\section*{Electrons in an oscillating field: the effective field and the Margenau distribution}

Cover the text below each question, write down your prediction, then read on.

\subsection*{Premises and conventions}

Electrons (charge $-e$, mass $m$) move in a uniform gas under a field $E(t)=E_0\cos\omega t$ along $z$, without a magnetic field. Let $v$ be the electron speed and $\theta$ the angle between velocity and $z$. A prime on $f_0$ means $d/dv$. The premises are:
\begin{enumerate}
\item Electrons collide with molecules alone, and none are created or lost. The molecules have mass $M\gg m$, number density $N$ and a Maxwellian velocity distribution at temperature $T$, and they are slow compared with the electrons.
\item Two terms describe the velocity distribution: $f=f_0(v,t)+f_1(v,t)\cos\theta$.
\item Collisions change $f$ at the rate $C_0[f_0]-\nu_m(v)f_1\cos\theta$, where $C_0$ is linear and independent of time. For elastic scattering through an angle $\chi$, $\nu_m=Nv\int(1-\cos\chi)\,d\sigma$.
\item Energy relaxes slowly compared with both $\omega$ and $\nu_m$, so the modulation of $f_0$ within a cycle is small. Step 6 checks this for elastic losses.
\end{enumerate}

\subsection*{Step 1: split the kinetic equation}

The Boltzmann equation reads
\begin{equation}
\frac{\partial f}{\partial t}-\frac{eE}{m}\frac{\partial f}{\partial v_z}=C_0[f_0]-\nu_m f_1\cos\theta .
\end{equation}
With $\mu=\cos\theta$, $\partial/\partial v_z=\mu\,\partial/\partial v+[(1-\mu^2)/v]\,\partial/\partial\mu$, hence
\begin{equation}
\frac{\partial f}{\partial v_z}=\mu\frac{\partial f_0}{\partial v}+\mu^2\frac{\partial f_1}{\partial v}+(1-\mu^2)\frac{f_1}{v}.
\end{equation}

\textbf{Predict:} which terms survive an average over all directions?

The even ones. Applying $\frac12\int_{-1}^{1}d\mu$, and then $\frac32\int_{-1}^{1}\mu\,d\mu$, gives
\begin{equation}
\frac{\partial f_0}{\partial t}-\frac{eE}{3mv^2}\frac{\partial}{\partial v}\left(v^2f_1\right)=C_0[f_0],
\label{eq:iso}
\end{equation}
\begin{equation}
\frac{\partial f_1}{\partial t}+\nu_m f_1=\frac{eE}{m}\frac{\partial f_0}{\partial v}.
\label{eq:aniso}
\end{equation}

\subsection*{Step 2: solve for the anisotropic part}

By premise 4, treat $f_0$ as stationary in \eqref{eq:aniso}. At each speed this is a linear equation with a cosine drive.

\textbf{Predict:} will $f_1$ be in phase with the force $-eE$?

Try a sum of a cosine and a sine. Matching coefficients gives, after the transient $e^{-\nu_m t}$ has decayed,
\begin{equation}
f_1=\frac{eE_0}{m}\,f_0'\,\frac{\nu_m\cos\omega t+\omega\sin\omega t}{\nu_m^2+\omega^2}.
\label{eq:f1}
\end{equation}
Where $f_0'<0$, the cosine part is in phase with the force $-eE$, and the sine part is a quarter cycle behind the force.

\subsection*{Step 3: average over a cycle}

Equation \eqref{eq:iso} contains the product $Ef_1$. Since $\langle\cos^2\omega t\rangle=\frac12$ and $\langle\cos\omega t\sin\omega t\rangle=0$,
\begin{equation}
\langle Ef_1\rangle=\frac{eE_0^2}{2m}\,\frac{\nu_m}{\nu_m^2+\omega^2}\,f_0' .
\end{equation}
The average of $\partial f_0/\partial t$ over a periodic cycle is zero, so
\begin{equation}
\frac{1}{v^2}\frac{d}{dv}\left[v^2\,\frac{e^2E_0^2}{6m^2}\,\frac{\nu_m}{\nu_m^2+\omega^2}\,f_0'\right]+C_0[f_0]=0 .
\label{eq:rf}
\end{equation}

\textbf{Predict:} what stands in the bracket for a constant field $E$?

Then $f_1=eEf_0'/(m\nu_m)$, and \eqref{eq:iso} becomes
\begin{equation}
\frac{1}{v^2}\frac{d}{dv}\left[v^2\,\frac{e^2E^2}{3m^2\nu_m}\,f_0'\right]+C_0[f_0]=0 .
\label{eq:dc}
\end{equation}
Equations \eqref{eq:rf} and \eqref{eq:dc} coincide if $E^2$ is replaced by
\begin{equation}
E_{\rm eff}^2(v)=\frac{E_0^2}{2}\,\frac{\nu_m^2(v)}{\nu_m^2(v)+\omega^2}.
\label{eq:eeff}
\end{equation}
The form of $C_0$ was not used. The replacement is made at each speed separately, inside the derivative.

\subsection*{Step 4: the elastic collision term}

Now let all collisions be elastic. In the frame of a heavy molecule with velocity $\mathbf V$, the electron keeps its speed and changes its momentum by $\mathbf q$, with $q^2=2m^2v^2(1-\cos\chi)$. In the laboratory frame its energy changes by $\mathbf V\cdot\mathbf q$, so its speed changes by $\Delta v=\mathbf V\cdot\mathbf q/(mv)$, to first order in $V$. Each component of $\mathbf V$ has variance $k_BT/M$, so one collision contributes $\langle(\Delta v)^2\rangle=2(k_BT/M)(1-\cos\chi)$. Summing over collisions per unit time and halving gives the diffusion coefficient in speed, $k_BT\nu_m/M$.

Small steps in speed give a flux with one term in $f_0'$ and one in $f_0$:
\begin{equation}
C_0[f_0]=-\frac1{v^2}\frac{d}{dv}\left(v^2G\right),\qquad G=a(v)f_0-\frac{k_BT}{M}\nu_m f_0' .
\end{equation}

\textbf{Predict:} which principle fixes $a(v)$?

Detailed balance: without a field, the Maxwellian at $T$, for which $f_0'=-(mv/k_BT)f_0$, must have $G=0$. Therefore $a=-(m/M)\nu_m v$, and
\begin{equation}
C_0[f_0]=\frac1{v^2}\frac{d}{dv}\left[v^2\nu_m\left(\frac mM\,v f_0+\frac{k_BT}{M}f_0'\right)\right].
\label{eq:el}
\end{equation}

\subsection*{Step 5: integrate}

Insert \eqref{eq:el} into \eqref{eq:rf}. The sum of the two brackets is independent of $v$. It vanishes at $v=0$, where there is no source of electrons, so it vanishes everywhere. Dividing by $v^2\nu_m/M$ leaves
\begin{equation}
\left[k_BT+\frac{Me^2E_0^2}{6m^2(\nu_m^2+\omega^2)}\right]f_0'=-mv f_0 .
\label{eq:zero}
\end{equation}
Its solution is the Margenau distribution, with $A$ fixed by normalisation:
\begin{equation}
f_0(v)=A\exp\left[-\int_0^v\frac{mv'\,dv'}{k_BT+\dfrac{Me^2E_0^2}{6m^2\left[\nu_m^2(v')+\omega^2\right]}}\right].
\label{eq:marg}
\end{equation}

\textbf{Predict:} what happens if $\omega\gg\nu_m(v)$ at all speeds that carry weight in $f_0$?

Then $\nu_m^2$ drops out of the denominator. The remaining factor $\nu_m$ cancelled in \eqref{eq:zero}, because heating and loss are both proportional to it. The integrand is $mv'$ divided by a constant, so $f_0$ is a Maxwellian, $f_0\propto\exp(-mv^2/2k_BT_e)$, with
\begin{equation}
k_BT_e=k_BT+\frac{Me^2E_0^2}{6m^2\omega^2}.
\label{eq:te}
\end{equation}
This holds for any speed dependence of the cross section that respects $\nu_m\ll\omega$.

\subsection*{Step 6: check that $f_0$ is stationary}

Let $g(v,t)$ be the modulation of $f_0$, and let $D_E=e^2E_0^2\nu_m/[6m^2(\nu_m^2+\omega^2)]$. The oscillating part of $Ef_1$ drives $g$. To leading order,
\begin{equation}
\frac{\partial g}{\partial t}=\frac1{v^2}\frac{\partial}{\partial v}\left[v^2D_Ef_0'\left(\cos2\omega t+\frac{\omega}{\nu_m}\sin2\omega t\right)\right].
\end{equation}
Equation \eqref{eq:zero} implies $D_E|f_0'|\le(m/M)\nu_m v f_0$. Integration over time divides by $2\omega$. Where the functions vary on the scale of $v$ itself, the derivative counts as division by $v$. Hence $|g|/f_0$ is at most of order
\begin{equation}
\delta=\frac{m}{2M}\sqrt{1+\frac{\nu_m^2}{\omega^2}} .
\label{eq:mod}
\end{equation}
This is small if $m\ll M$ and $(m/M)\nu_m\ll\omega$, in agreement with premise 4.

\subsection*{Illustration: a model of N$_2$ at radio frequency}

Take a frequency of 100 MHz, a pressure of 1 Torr and molecules of mass 28 amu. The model assumes a gas temperature of 300 K, a field amplitude $E_0=$ 50 V/m, elastic losses alone and a constant momentum-transfer cross section of 0.1 nm$^2$. The results below belong to this model.

With $N=p/k_BT$, the mean free path is $\lambda=1/(N\sigma)=$ 0.311 mm, and $\nu_m=v/\lambda$. Define the energies
\begin{equation}
u=\frac{mv^2}{2},\qquad u_\omega=\frac{m\omega^2\lambda^2}{2},\qquad B=\frac{Me^2E_0^2}{6m^2\omega^2}.
\end{equation}
Then $\nu_m=\omega$ at $u=u_\omega$, and \eqref{eq:marg} integrates to
\begin{equation}
f_0=A\exp\left[-\frac{u}{k_BT}+\frac{Bu_\omega}{(k_BT)^2}\ln\left(1+\frac{k_BT\,u}{u_\omega(k_BT+B)}\right)\right].
\end{equation}

\textbf{Predict:} may you use \eqref{eq:te} here?

Compare energies. The crossover lies at $u_\omega=$ 0.108 eV, while the mean energy is
\begin{equation}
\bar u=\frac{\int_0^\infty u^{3/2}f_0\,du}{\int_0^\infty u^{1/2}f_0\,du},
\end{equation}
which evaluates to 1.04 eV. At this energy $\nu_m=$ 1.95 ns$^{-1}$ exceeds $\omega=$ 0.628 ns$^{-1}$, so the premise of \eqref{eq:te} fails. Using it regardless would give a mean energy $\frac32k_BT_e=$ 14.3 eV, more than ten times $\bar u$.

The plot below shows both mean energies against frequency, with the pressure held at 1 Torr, the gas temperature at 300 K, the field amplitude at 50 V/m and the cross section at 0.1 nm$^2$. Towards low frequency $\bar u$ levels off while $\frac32k_BT_e$ keeps rising. Towards high frequency the two curves merge, and there \eqref{eq:te} may be used.

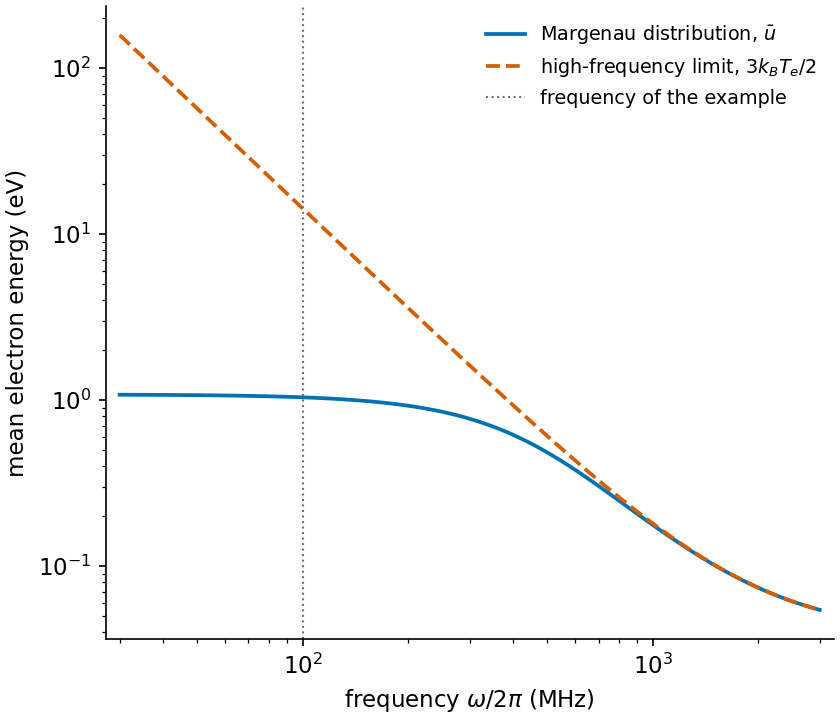

The effective field remains valid, since \eqref{eq:mod} gives $\delta=$ 32 parts per million at $\bar u$. There \eqref{eq:eeff} yields $E_{\rm eff}=$ 33.6 V/m, compared with the root-mean-square field $E_0/\sqrt2=$ 35.4 V/m.